MØLLER–PLESSET THEOREM ON ONE-ELECTRON PROPERTIES

Take the sum of the Fock operators as the unperturbed Hamiltonian. Then the one-particle density matrix has no first-order correction, and the Hartree–Fock value of every one-electron property is correct through first order. The second-order correction has two parts: one from the single excitations in the second-order wavefunction, and one quadratic in the double excitations of the first-order wavefunction.

1. Premises and conventions

P1. N electrons move in the field of clamped nuclei. Their states lie in the space of all determinants built from a finite set of real orthonormal spin orbitals φ_p. The Hamiltonian H is real and symmetric, with a one-electron part h and a pair interaction g(1,2) = g(2,1). Diagonalising H in this space is called full configuration interaction (full CI).

P2. The reference Φ₀ is a single normalised determinant. Its energy is stationary against the mixing of any occupied spin orbital with any empty (virtual) one.

P3. Every virtual orbital energy lies above every occupied orbital energy.

P4. The property A is a sum of one-electron operators, with a fixed real symmetric matrix A_pq.

Indices i, j, k denote occupied spin orbitals; a, b, c virtual ones; p, q, r, s either kind. The operator p† creates an electron in φ_p, and the operator p annihilates it. They obey p†q + qp† = δ_pq and pq + qp = 0. A sum without subscripts runs over all orbital indices of its summand, without restriction.

Two-electron integrals, with space and spin integrated:

⟨pq|rs⟩ = ∫∫ φ_p(1) φ_q(2) g(1,2) φ_r(1) φ_s(2) d1 d2,

⟨pq||rs⟩ = ⟨pq|rs⟩ − ⟨pq|sr⟩.

The latter changes sign under p ↔ q and under r ↔ s. The operators are

H = Σ h_pq p†q + G,   G = ¼ Σ ⟨pq||rs⟩ p† q† s r,   A = Σ A_pq p†q.   (1)

Excited determinants are Φ_i^a = a† i Φ₀ (singles), Φ_ij^ab = a† b† j i Φ₀ (doubles), and so on. The excitation level of a determinant is its number of electrons in virtual orbitals. Determinants of different level are orthogonal.

For a real state Ψ, the one-particle density matrix and the expectation value of A are

γ_pq = ⟨Ψ|p†q|Ψ⟩ / ⟨Ψ|Ψ⟩,   ⟨A⟩ = Σ A_pq γ_pq.   (2)

The matrix γ is symmetric. The imaginary part of a Hermitian matrix is antisymmetric and would drop out of (2), so P4 loses no generality.

2. Brillouin condition and canonical orbitals

Define the mean field u and the Fock matrix f by

u_pq = Σ_k ⟨pk||qk⟩,   f_pq = h_pq + u_pq.   (3)

The Slater–Condon rule for determinants that differ in one spin orbital gives

⟨Φ_i^a|H|Φ₀⟩ = h_ai + Σ_k ⟨ak||ik⟩ = f_ai.   (4)

Replace φ_i by (φ_i + κφ_a)/√(1 + κ²). A determinant is linear in each orbital, so Φ₀ becomes (Φ₀ + κΦ_i^a)/√(1 + κ²). By (4) its energy is

E(κ) = ⟨Φ₀|H|Φ₀⟩ + 2κ f_ai + O(κ²).

P2 requires the linear term to vanish. This is the Brillouin condition:

f_ai = 0 for all a and i.   (5)

Thus f splits into an occupied block and a virtual block. An orthogonal transformation within either block leaves the operator f unchanged and changes Φ₀ at most in sign. Use this freedom to diagonalise both blocks:

f_pq = ε_p δ_pq.   (6)

These canonical orbitals are used from here on. The ε_p are the orbital energies of P3.

3. The Møller–Plesset partition

Set

H₀ = Σ f_pq p†q = Σ ε_p p†p,   V = H − H₀ = G − Σ u_pq p†q,

H(λ) = H₀ + λV.   (7)

The orbitals and u are held fixed as λ varies, and H(1) = H. "Order" means the power of λ.

Every determinant is an eigenfunction of H₀, with the sum of its orbital energies as eigenvalue. For Φ₀ this is E⁽⁰⁾ = Σ ε_i. Any other determinant replaces occupied by virtual orbitals and so lies higher, by P3. Hence E⁽⁰⁾ is the lowest eigenvalue of H₀ and is non-degenerate.

A simple eigenvalue of a finite symmetric matrix that depends linearly on λ is analytic near λ = 0, and its eigenvector can be chosen analytic (Rellich's theorem). The expansions below therefore converge for small enough |λ|.

Next bring V to normal order with respect to Φ₀. The operators a and i† annihilate Φ₀. The operators a† and i create particles and holes. Braces { } mean that the second kind is moved to the left of the first, with the sign of the permutation.

Apply Wick's theorem. In G and in p†q the non-zero contractions are those of i† with j, equal to δ_ij. In G the four single contractions contribute equally, by the antisymmetry of the integrals, and so do the two double contractions:

G = W + Σ u_pq {p†q} + ½ Σ ⟨ij||ij⟩,

W = ¼ Σ ⟨pq||rs⟩ {p† q† s r}.

For the mean field,

Σ u_pq p†q = Σ u_pq {p†q} + Σ ⟨ij||ij⟩.

Subtract. The one-electron parts cancel:

V = W − ½ Σ ⟨ij||ij⟩.   (8)

The perturbation is a normal-ordered two-electron operator plus a constant.

4. The first-order wavefunction

Expand the eigenstate of H(λ) that starts from Φ₀, and its energy:

Ψ(λ) = Φ₀ + λΨ⁽¹⁾ + λ²Ψ⁽²⁾ + …,

E(λ) = E⁽⁰⁾ + λE⁽¹⁾ + λ²E⁽²⁾ + ….

Use intermediate normalisation, ⟨Φ₀|Ψ(λ)⟩ = 1, so that ⟨Φ₀|Ψ⁽ⁿ⁾⟩ = 0 for n ≥ 1. Insert the series in H(λ)Ψ = EΨ and compare the terms in λ and in λ²:

(E⁽⁰⁾ − H₀) Ψ⁽¹⁾ = (V − E⁽¹⁾) Φ₀,   (9)

(E⁽⁰⁾ − H₀) Ψ⁽²⁾ = (V − E⁽¹⁾) Ψ⁽¹⁾ − E⁽²⁾ Φ₀.   (10)

Project (9) on Φ₀. The left side vanishes, and a normal-ordered product has zero expectation value in Φ₀. So E⁽¹⁾ = −½ Σ ⟨ij||ij⟩, and by (8)

V − E⁽¹⁾ = W.

Now let W act on Φ₀. A normal-ordered product gives zero unless all four factors create particles or holes. This requires p and q to be virtual, and r and s to be occupied:

WΦ₀ = ¼ Σ ⟨ab||ij⟩ Φ_ij^ab.   (11)

The right side of (9) thus consists of doubles. The operator E⁽⁰⁾ − H₀ is diagonal in the determinants, and by P3 it is non-zero on each excited one. Project (9) on a single, or on a determinant of level three or more: its coefficient in Ψ⁽¹⁾ is zero. Project on a double: its coefficient is the integral divided by the energy difference. Therefore

Ψ⁽¹⁾ = ¼ Σ t_ij^ab Φ_ij^ab,

t_ij^ab = ⟨ab||ij⟩ / (ε_i + ε_j − ε_a − ε_b).   (12)

The amplitudes are antisymmetric in i, j and in a, b. Each distinct double occurs four times in the sum, hence the factor ¼. The squared norm is

S = ⟨Ψ⁽¹⁾|Ψ⁽¹⁾⟩ = ¼ Σ (t_ij^ab)².   (13)

5. The theorem

Intermediate normalisation removes the linear term from the norm:

⟨Ψ|Ψ⟩ = 1 + λ²S + O(λ³),   1/⟨Ψ|Ψ⟩ = 1 − λ²S + O(λ³).

Insert the series for Ψ in (2) and collect powers of λ:

γ_pq⁽⁰⁾ = ⟨Φ₀|p†q|Φ₀⟩,

γ_pq⁽¹⁾ = ⟨Φ₀|p†q|Ψ⁽¹⁾⟩ + ⟨Ψ⁽¹⁾|p†q|Φ₀⟩,   (14)

γ_pq⁽²⁾ = ⟨Φ₀|p†q|Ψ⁽²⁾⟩ + ⟨Ψ⁽²⁾|p†q|Φ₀⟩ + ⟨Ψ⁽¹⁾|p†q|Ψ⁽¹⁾⟩ − S γ_pq⁽⁰⁾.   (15)

There are three cases for the action of p†q on the reference:

i† j Φ₀ = δ_ij Φ₀,   a† i Φ₀ = Φ_i^a,   p† a Φ₀ = 0.   (16)

So γ⁽⁰⁾ is the unit matrix on the occupied block and zero elsewhere. It is the Hartree–Fock density matrix.

By (16), p†qΦ₀ has level 0 or 1, or is zero. By (12), Ψ⁽¹⁾ has level 2. The two are orthogonal, so the second term of (14) vanishes. The first term equals ⟨Ψ⁽¹⁾|q†p|Φ₀⟩ and vanishes for the same reason.

Theorem. Under P1–P4,

γ_pq⁽¹⁾ = 0 for all p and q,   (17)

⟨A⟩ = Σ A_ii + λ²A⁽²⁾ + O(λ³),   A⁽²⁾ = Σ A_pq γ_pq⁽²⁾.   (18)

The first term of (18) is the Hartree–Fock value. The wavefunction changes in first order, but no one-electron expectation value does. The error of the Hartree–Fock value is at least of second order in λ; its size at λ = 1 has to be computed.

6. The second-order correction

(a) Singles in Ψ⁽²⁾

By (16) and ⟨Φ₀|Ψ⁽²⁾⟩ = 0, the first two terms of (15) pick out the coefficients

τ_i^a = ⟨Φ_i^a|Ψ⁽²⁾⟩.

They contribute τ_i^a to γ_ia⁽²⁾ and to γ_ai⁽²⁾, and nothing to the other blocks. Higher excitations in Ψ⁽²⁾ do not enter. Project (10) on Φ_i^a:

(ε_i − ε_a) τ_i^a = ⟨Φ_i^a|W|Ψ⁽¹⁾⟩.   (19)

The part of W that lowers the level by one is needed. In it, either one of p, q is occupied and the other three indices are virtual, or one of r, s is virtual and the other three are occupied. Each case occurs in two equal ways. Written in normal order,

W₋ = ½ Σ ⟨aj||bc⟩ a† j† c b − ½ Σ ⟨jk||ib⟩ i j† k† b.

The minus sign comes from moving the operator i past three others. Anticommute the annihilating factors through (12) until they reach Φ₀:

j† c b Ψ⁽¹⁾ = Σ_i t_ij^bc i Φ₀,

j† k† b Ψ⁽¹⁾ = −Σ_a t_jk^ab a† Φ₀.

Apply the remaining factor of each term of W₋, using a† i Φ₀ = Φ_i^a and i a† Φ₀ = −Φ_i^a. Then (19) gives

τ_i^a = [ ½ Σ_jbc ⟨aj||bc⟩ t_ij^bc − ½ Σ_jkb ⟨jk||ib⟩ t_jk^ab ] / (ε_i − ε_a).   (20)

Singles are reached in two steps: W takes the reference to the doubles, and then the doubles to the singles.

(b) Doubles–doubles terms

These are the last two terms of (15). The operators i†a and a†i change the level by one, so they have zero expectation value in Ψ⁽¹⁾. The mixed blocks get nothing.

For the virtual block, ⟨Ψ⁽¹⁾|a†b|Ψ⁽¹⁾⟩ is the overlap of aΨ⁽¹⁾ with bΨ⁽¹⁾. From (12),

b Ψ⁽¹⁾ = Σ_(i<j) Σ_c t_ij^bc c† j i Φ₀.

The determinants in this sum are orthonormal, and γ_ab⁽⁰⁾ = 0. Lifting the restriction i < j brings a factor ½:

γ_ab⁽²⁾ = ½ Σ_ijc t_ij^ac t_ij^bc.   (21)

For the occupied block write i†j = δ_ij − j i†. The term δ_ij gives Sδ_ij, which cancels the normalisation term of (15). What remains is minus the overlap of j†Ψ⁽¹⁾ with i†Ψ⁽¹⁾. From (12),

i† Ψ⁽¹⁾ = −Σ_(a<b) Σ_k t_ik^ab a† b† k Φ₀.

These determinants are again orthonormal, so

γ_ij⁽²⁾ = −½ Σ_kab t_ik^ab t_jk^ab.   (22)

(c) Result

Insert the three kinds of block in (18):

A⁽²⁾ = A_S + A_D,   (23)

A_S = 2 Σ A_ia τ_i^a,

A_D = ½ Σ A_ab t_ij^ac t_ij^bc − ½ Σ A_ij t_ik^ab t_jk^ab.

Both parts are quadratic in the two-electron integrals. An expectation value taken with Φ₀ + λΨ⁽¹⁾ alone contains A_D but misses A_S, which is of the same order.

7. Consequences

Particle number. By (13), the trace of (21) is 2S and the trace of (22) is −2S. In second order, 2Sλ² electrons move from the occupied to the virtual orbitals, and the total stays N. The number operator thus has A⁽²⁾ = 0: the error of the Hartree–Fock value is of second order or higher, depending on A.

Density and occupations. The electron density is linear in γ, so it has no first-order correction. The natural occupation numbers are the eigenvalues of γ. By (17) and Weyl's inequality for symmetric matrices, they differ from 1 and 0 by O(λ²).

Two-electron properties. Projecting (10) on Φ₀ and using (11) and (12) gives

E⁽²⁾ = ¼ Σ ⟨ab||ij⟩² / (ε_i + ε_j − ε_a − ε_b).

G and W have the same matrix elements between Φ₀ and the doubles. The first-order change of the pair interaction energy is therefore

2⟨Φ₀|G|Ψ⁽¹⁾⟩ = 2E⁽²⁾.

By P3 this is negative unless all ⟨ab||ij⟩ vanish. The theorem does not extend to two-electron operators.

Converse. Drop P2. Take any determinant as reference, and an operator H₀′ = Σ ε′_p p†p that is diagonal in its orbitals, with the ε′_p obeying P3. Build f from this determinant by (3). By (4), the component of (H − H₀′)Φ₀ along Φ_i^a is f_ai. The analogue of (9) then puts singles into Ψ⁽¹⁾, and (14) gives

γ′_ia⁽¹⁾ = f_ai / (ε′_i − ε′_a),   A′⁽¹⁾ = 2 Σ A_ia f_ai / (ε′_i − ε′_a).   (24)

Among such partitions, the first-order density matrix vanishes if and only if the Brillouin condition (5) holds.

8. Illustration: quadrupole moment in a model of N₂

Model. Put the nuclei at z = ±d. Treat one σ bonding pair explicitly. Each nucleus with its six other electrons is a rigid spherical core of charge +e. The pair moves in three real orthonormal orbitals χ_L, χ_B, χ_R, centred at z = −d, 0, +d.

Assume that h has the elements −β between χ_B and each end orbital, and no others. Assume a repulsion U when both electrons are in the same orbital χ, and no other two-electron integrals. The assumed parameters are d = 0.55 Å, β = 5 eV and U = 4 eV. All values below are those of this model, not of the real molecule.

Property. Define the quadrupole moment about the bond centre by Θ = Σ q (3z² − r²)/2, summed over all charges q at distance r from that centre. Assume that the matrix of (3z² − r²)/2 is diagonal in the χ, with the values d², 0, d² that it takes at their centres. With occupation operators n_L + n_B + n_R = 2,

Θ = 2ed² − ed²(n_L + n_R) = ed² n_B.

This is a one-electron operator. A rigid quadrupole moment of the cores would add a constant to Θ⁽⁰⁾ and leave all corrections unchanged.

Hartree–Fock solution. With χ₊ = (χ_L + χ_R)/√2 and χ₋ = (χ_L − χ_R)/√2, write the spatial orbitals as

φ₁ = cos θ χ_B + sin θ χ₊,   φ₂ = χ₋,   φ₃ = −sin θ χ_B + cos θ χ₊.

Let φ₁ be doubly occupied, and let C_μp be the coefficient of χ_μ in φ_p. By (3) the mean field is diagonal in the χ, with u_μμ = U C_μ1². Hence

f_BB = U cos²θ,   f₊₊ = f₋₋ = ½ U sin²θ,   f_B₊ = −√2 β.

Inversion symmetry gives f₂₁ = 0. The other occupied–virtual element is

f₃₁ = (f₊₊ − f_BB) sin θ cos θ − √2 β cos 2θ.

The Brillouin condition becomes

U (½ sin²θ − cos²θ) = 2√2 β cot 2θ.

On 0 < θ < π/2 the left side rises and the right side falls from +∞ to −∞, so there is one root: θ = 0.8145 rad. The orbital energies are

ε₁ = f_BB cos²θ + f₊₊ sin²θ − √2 β sin 2θ = −5.61 eV,

ε₂ = f₋₋ = 1.06 eV,

ε₃ = f_BB sin²θ + f₊₊ cos²θ + √2 β sin 2θ = 8.55 eV.

P3 is satisfied.

Amplitudes. The spatial integrals are I_pqrs = U Σ_μ C_μp C_μq C_μr C_μs, symmetric in all four indices. Those needed are

I₁₁₂₂ = ½ U sin²θ,   I₁₁₃₃ = (3/2) U sin²θ cos²θ,

I₁₃₂₂ = ½ U sin θ cos θ,   I₁₃₃₃ − I₁₃₁₁ = (3/2) U sin θ cos θ cos 2θ.

Since I₁₁₂₃ = 0 by symmetry, Ψ⁽¹⁾ contains two doubles: 1↑1↓ → 2↑2↓ and 1↑1↓ → 3↑3↓. By (12) their amplitudes are

t₂ = I₁₁₂₂ / (2ε₁ − 2ε₂) = −0.0793,

t₃ = I₁₁₃₃ / (2ε₁ − 2ε₃) = −0.0528.

The single 1 → 2 is excluded by symmetry. For 1 → 3, the two orderings of each spin-orbital pair cancel the factors ½ in (20). For either spin,

τ = ( I₁₃₂₂ t₂ + (I₁₃₃₃ − I₁₃₁₁) t₃ ) / (ε₁ − ε₃) = 0.00494.

Quadrupole moment. The non-zero matrix elements are Θ₁₁ = ed² cos²θ, Θ₃₃ = ed² sin²θ and Θ₁₃ = Θ₃₁ = −ed² sin θ cos θ. Sum (18) and (23) over both spins. In units of ea₀², with a₀ the Bohr radius,

Θ⁽⁰⁾ = 2ed² cos²θ = 1.01732,

Θ⁽¹⁾ = 0,

Θ_S = −4ed² τ sin θ cos θ = -0.01066,

Θ_D = 2ed² ( t₃² sin²θ − (t₂² + t₃²) cos²θ ) = -0.00605,

Θ⁽²⁾ = Θ_S + Θ_D = -0.01671.

Here the singles part has the same sign as the doubles–doubles part and is the larger in magnitude.

For contrast, take the eigenvectors of h as reference orbitals. Then θ = π/4, ε′₁ − ε′₃ = −2√2 β and f₃₁ = −U/8. Equation (24), summed over both spins, gives a first-order term Θ′⁽¹⁾ = −ed²U/(8√2 β) = −0.0764 ea₀².

Comparison with full CI. On the nine products χ_μ(1)χ_ν(2), the operator H(λ) consists of h + (1 − λ)u for each electron and the diagonal term λUδ_μν. Its off-diagonal elements are −β or zero, and they connect all nine products. By the Perron–Frobenius theorem the lowest eigenvector is non-degenerate and positive. It is therefore symmetric in the two electrons, and it is the singlet that starts from Φ₀. Diagonalisation gives, in units of ea₀²:

λ = 0.01:   Θ(λ) = 1.0173167,   (Θ(λ) − Θ⁽⁰⁾)/λ² = -0.01665

λ = 0.1:   Θ(λ) = 1.0171565,   (Θ(λ) − Θ⁽⁰⁾)/λ² = -0.01619

λ = 0.5:   Θ(λ) = 1.0137522,   (Θ(λ) − Θ⁽⁰⁾)/λ² = -0.01426

λ = 1:   Θ(λ) = 1.0051593,   (Θ(λ) − Θ⁽⁰⁾)/λ² = -0.01216

A first-order term would make the last quantity diverge as 1/λ for λ → 0. Instead it tends to Θ⁽²⁾ = -0.01671, as (18) and (23) require.

At λ = 1 the Hartree–Fock value lies 0.0122 ea₀² above the full CI value of the model. Adding Θ⁽²⁾ overshoots and leaves a smaller error: Θ⁽⁰⁾ + Θ⁽²⁾ lies 0.00455 ea₀² below it.

The full CI curve Θ(λ) leaves the Hartree–Fock value with zero slope, as the theorem requires; the figure shows it for d = 0.55 Å, β = 5 eV and U = 4 eV. The parabola Θ⁽⁰⁾ + λ²Θ⁽²⁾ follows it at small λ and falls below it as λ grows. Without the singles part, the parabola Θ⁽⁰⁾ + λ²Θ_D has the wrong curvature already at λ = 0 and gives only 36% of the second-order change.

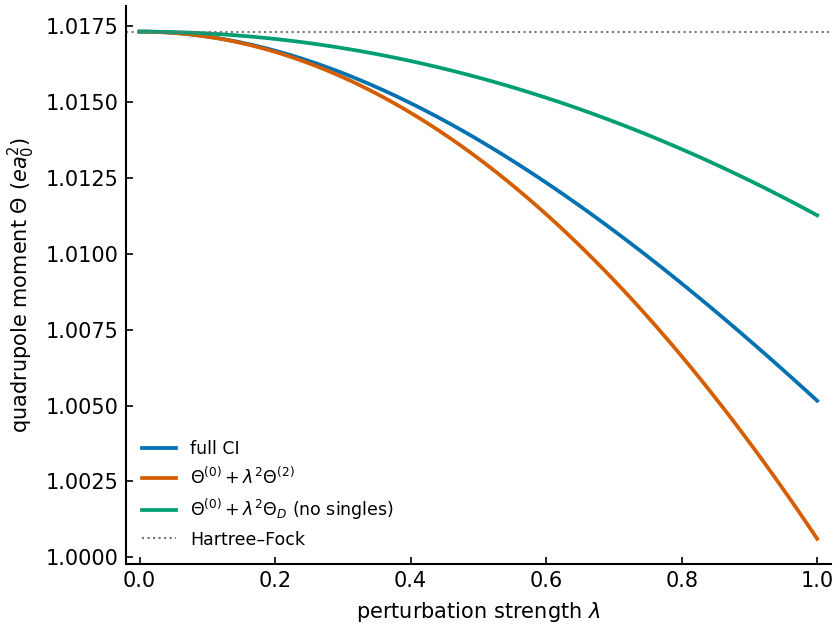

